# Freeze-in temperature of film stress during cooling with linear creep

A metal film on a substrate cools at a constant rate $c=-dT/dt>0$. While hot, it creeps fast enough to shed most of its thermal stress. While cold, it keeps what it gains. The problems below find the temperature at which one regime hands over to the other, and the stress that remains. At each pause, write down your prediction before reading on.

**Conventions.** Tensile stress is positive. The film has biaxial modulus $M$ and expansion coefficient $\alpha_f$; the substrate has $\alpha_s<\alpha_f$, and $\Delta\alpha=\alpha_f-\alpha_s$. The substrate follows its own free thermal expansion. $M$ and $\Delta\alpha$ are taken as constant. Creep is linear in stress, with relaxation time
$$\tau(T)=\tau_*\,e^{Q/kT},$$
where $Q$ is the activation energy and $k$ is Boltzmann's constant.

## Problem 1: The stress balance

Derive the equation for the film stress $\sigma(T)$.

**Pause and predict.** Which term raises the stress on cooling, and which lowers it?

**Solution.** The film stays bonded, so its total in-plane strain rate equals that of the substrate:
$$\frac{\dot\sigma}{M}+\frac{\sigma}{M\tau}+\alpha_f\dot T=\alpha_s\dot T .$$
The three terms on the left are elastic, creep and thermal strain rates. With $\dot T=-c$,
$$\dot\sigma=M\Delta\alpha\,c-\frac{\sigma}{\tau}.$$
Mismatch raises the stress; creep lowers a tensile stress. Dividing by $\dot T=-c$ gives
$$\frac{d\sigma}{dT}=-M\Delta\alpha+\frac{\sigma}{c\,\tau(T)}.$$

## Problem 2: Where does the handover lie?

If creep balances mismatch, $\dot\sigma=0$ and the stress is $\sigma_b=M\Delta\alpha\,c\,\tau(T)$. Find the temperature $T_0$ at which this balanced curve is as steep as the creep-free line.

**Pause and predict.** Will faster cooling move $T_0$ up or down?

**Solution.** Since $d\tau/dT=-\tau Q/(kT^2)$, the balanced curve has slope $-M\Delta\alpha\,c\tau Q/(kT^2)$. The creep-free line has slope $-M\Delta\alpha$. They agree when
$$\boxed{\tau(T_0)=\frac{kT_0^2}{Qc}}$$

To solve this, put $y=Q/(kT_0)$. Then
$$y^2e^y=A,\qquad A=\frac{Q}{k\,c\,\tau_*}.$$
Taking the positive square root and halving gives $(y/2)e^{y/2}=\sqrt A/2$. With $W$ the principal branch of the Lambert function,
$$T_0=\frac{Q}{2k\,W(\sqrt A/2)} .$$
A larger $c$ makes $A$ smaller, hence $W$ smaller and $T_0$ higher. Faster cooling moves the handover up.

## Problem 3: One equation without parameters

Define the temperature width $w=kT_0^2/Q$ and the scaled variables
$$x=\frac{T-T_0}{w},\qquad s=\frac{\sigma}{M\Delta\alpha\,w}.$$
Reduce the balance in the limit of large activation energy, $\varepsilon=kT_0/Q\to0$ at fixed $x$.

**Pause and predict.** By what factor does the creep rate change when $T$ rises by $w$?

**Solution.** From the Arrhenius law,
$$\ln\frac{\tau(T_0)}{\tau(T)}=\frac Qk\left(\frac1{T_0}-\frac1T\right)=\frac{x}{1+\varepsilon x}\;\to\;x .$$
In this limit the rate at fixed stress grows by a factor $e$ per width $w$. Because $c\,\tau(T_0)=w$, the stress balance becomes
$$\frac{ds}{dx}=-1+e^x s .$$

## Problem 4: Solve it and forget the start

Cooling starts at $x_1$ with scaled stress $s_1$. Find $s(x)$.

**Pause and predict.** Does a large initial stress survive a hot start?

**Solution.** Let $u=e^x$ and $u_1=e^{x_1}$. As $du/dx=u$,
$$\frac{d}{dx}\left(e^{-u}s\right)=e^{-u}\left(\frac{ds}{dx}-us\right)=-e^{-u}.$$
Integrate from $x$ to $x_1$ and change the integration variable to $v$, the exponential of the scaled temperature:
$$s=s_1e^{u-u_1}+e^u\int_u^{u_1}\frac{e^{-v}}{v}\,dv .$$
For fixed $s_1$ and $u_1\to\infty$, the first term vanishes. The initial stress is forgotten, and
$$s=e^u\int_u^\infty\frac{e^{-v}}{v}\,dv .$$

## Problem 5: The late stress

Find $s$ far below the handover, where $x\to-\infty$ and $u\to0$.

**Pause and predict.** The late slope must be $ds/dx=-1$. Does the late line, extended upward in temperature, reach zero stress at $T_0$, above it or below it?

**Solution.** Integrate by parts, with $1/v$ as the derivative of $\ln v$:
$$s=-\ln u+e^u\int_u^\infty e^{-v}\ln v\,dv .$$
The remaining integral tends to
$$\int_0^\infty e^{-v}\ln v\,dv=-\gamma,$$
where $\gamma=$ 0.5772 is Euler's constant. Since $\ln u=x$, the late form is $s\simeq-x-\gamma$. Restoring units,
$$\boxed{\sigma(T)\simeq M\Delta\alpha\left[T_0-T-\gamma\,\frac{kT_0^2}{Q}\right]}$$

The late line reaches zero at the freeze-in temperature
$$T_f=T_0-\gamma\,\frac{kT_0^2}{Q},$$
which lies below $T_0$. The late stress equals that of a film which is stress-free down to $T_f$ and purely elastic afterwards.

Scaled temperature $x$ runs along the horizontal axis of the plot, which compares the stress $s$ of the creeping film, for $\varepsilon\to0$ and a start far above $T_0$, with that of the equivalent elastic film. Read from right to left, as the film cools, the creeping film builds up stress smoothly and already carries some at $T_f$, where the equivalent film has none. Further down the two curves merge.

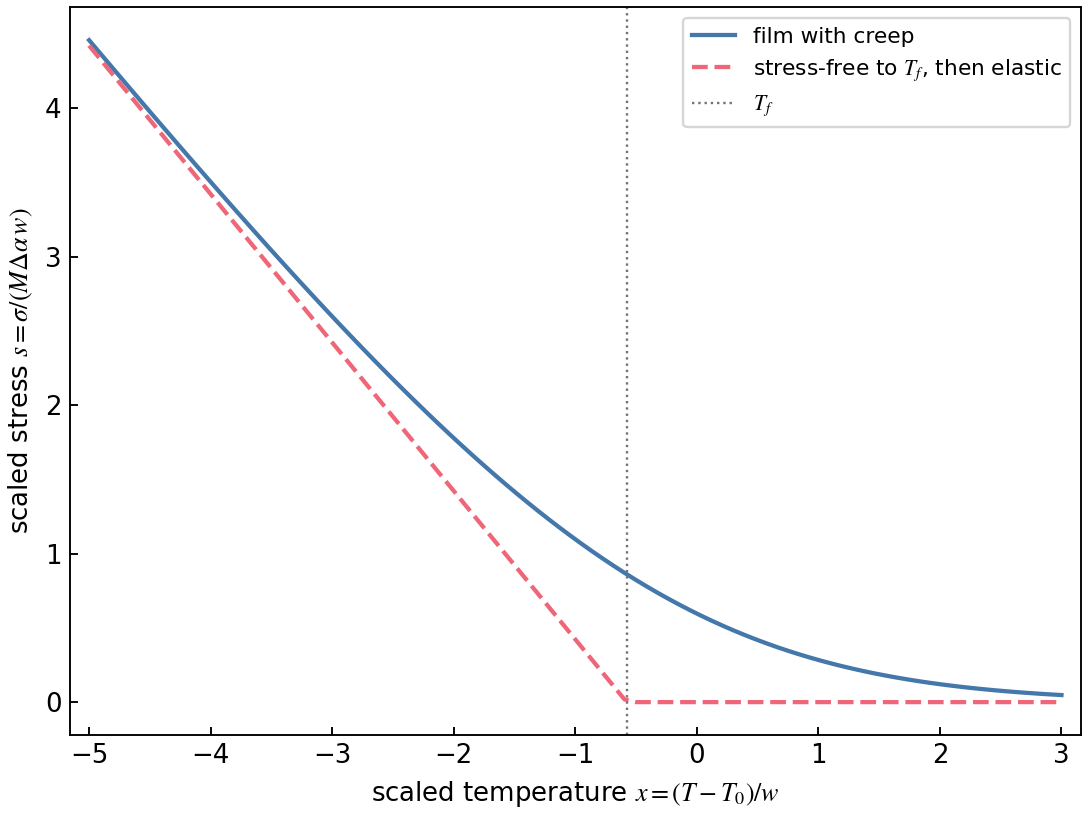

The premises are linear Arrhenius creep, constant $M$, $\Delta\alpha$ and $c$, a start far above $T_0$, the limit $\varepsilon\to0$, and $T_0-T\gg w$.

## Problem 6: The modulus of a copper film

An unpassivated film has a bare, traction-free top face. Take a model Cu film whose grains all have a (111) plane parallel to the surface. Find $M$ from the cubic constants $C_{11}$, $C_{12}$ and $C_{44}$.

**Pause and predict.** Which stress component does the bare face set to zero?

**Solution.** Let the equal in-plane elastic strain be $e$ and the normal strain $e_n$. In the cubic axes, the normal is $(1,1,1)/\sqrt3$. With $g=(e_n-e)/3$, each diagonal strain is $e+g$ and each off-diagonal tensor strain is $g$. Writing $B=C_{11}+2C_{12}$, the stresses are
$$\sigma_d=B(e+g),\qquad \sigma_o=2C_{44}g .$$
The stress normal to the film is $\sigma_d+2\sigma_o$, and the bare face makes it zero. Hence
$$g=-\frac{B\,e}{B+4C_{44}} .$$
The in-plane stress is $\sigma_d-\sigma_o=-3\sigma_o=-6C_{44}g$, so
$$M=\frac{6C_{44}B}{B+4C_{44}} .$$

The compiled room-temperature values listed by Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $M=$ 261 GPa.

## Problem 7: Cooling the unpassivated Cu film

The film of Problem 6 cools at 5 K per minute from 600 K, where it is stress-free, to 300 K. Find its freeze-in temperature and its stress on reaching 300 K.

The Cu expansion coefficient is 16.5 ppm/K, a compiled value at 293 K from Kaye and Laby Online (NPL). The remaining parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| Substrate expansion $\alpha_s$ | 2.5 ppm/K |
| Activation energy $Q$ | 1.0 eV |
| Relaxation time at 400 K | 100 s |

The elastic constants and expansion coefficients are held at these values throughout cooling.

**Pause and predict.** Which temperature difference sets the final stress: the one from the start of cooling, or the one from $T_f$?

**Solution.** First find the handover. The reference relaxation time fixes $\tau_*$, and the Lambert formula gives

- $T_0=$ 393.6 K
- $w=kT_0^2/Q=$ 13.4 K
- $\tau(T_0)=w/c=$ 160 s

Next find the freeze-in temperature:
$$T_f=T_0-\gamma w .$$
Its value is 385.9 K.

Finally, the mismatch is $\Delta\alpha=$ 14 ppm/K, so each kelvin of creep-free cooling adds 3.66 MPa. The late stress at 300 K is
$$\sigma=M\Delta\alpha\,(T_f-T),$$
which is **314 MPa in tension**. The difference from $T_f$ sets it. Counting elastic stress from the start of cooling would give 1100 MPa.

**Check the limits.** Here $\varepsilon=$ 0.0339, and the film ends 7.01 widths below $T_0$. Keep the full Arrhenius exponent and the finite starting temperature $x_1$:
$$s(x)=\int_x^{x_1}\exp\left[-\int_x^{y}e^{z/(1+\varepsilon z)}\,dz\right]dy .$$
Numerical integration gives 322 MPa. The late formula differs from this by 2.2 %, within the model's assumed creep law.